# Choosing the mixing in an alloy iteration

The coherent potential approximation replaces a random 50:50 alloy by an average medium. Here the pure band is semicircular. Each step embeds both atoms in the medium, averages their local Green's functions $g_\varepsilon$, and mixes a fraction $\alpha$ of the result into the old guess $G$.

**1. Why does plain iteration stall at the left edge?**

The black curve meets the edge at $\alpha=1$: a small error keeps its size. It reverses sign at each step, so an equal mixture of old and new cancels it. The dashed curve starts at that mixture.

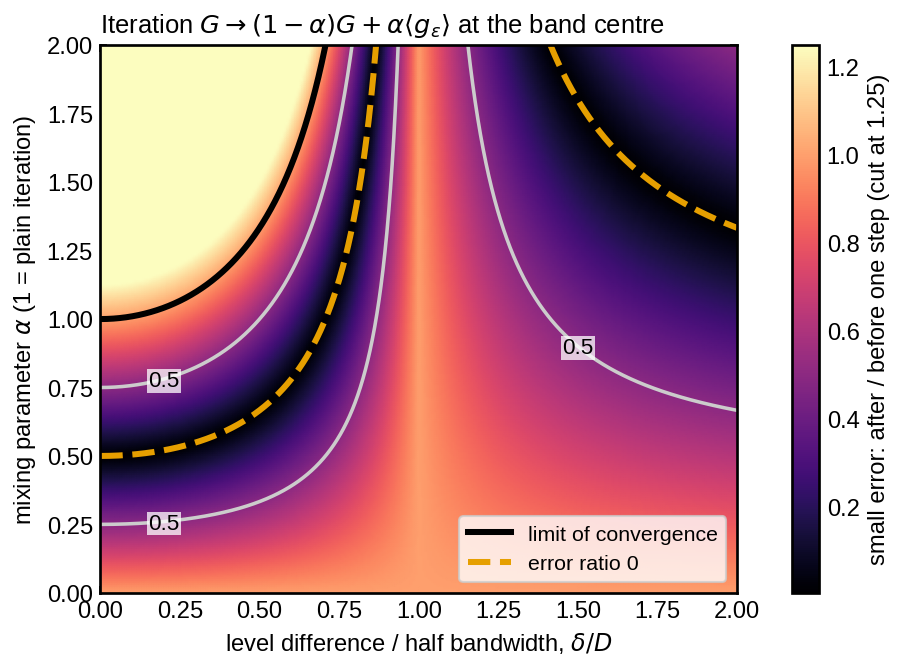

**2. Where is plain iteration already the best choice?**

Follow $\alpha=1$ to the dashed curve. At that $\delta/D$, the new average contains no first-order error, so keeping any of the old guess only brings error back.

**3. How fast is plain iteration at the right edge?**

Going up the edge, the error ratio falls linearly from 1 at $\alpha=0$ to 0 at the dashed curve, near $\alpha=1.33$. At $\alpha=1$ it is therefore $1-1/1.33\approx0.25$. Five steps shrink a small error about a thousandfold.

**4. Why can't $\alpha$ cure the bright vertical stripe?**

At its centre, old and new guesses carry the same first-order error, so every mixture does too. This is where the approximation's band begins to split.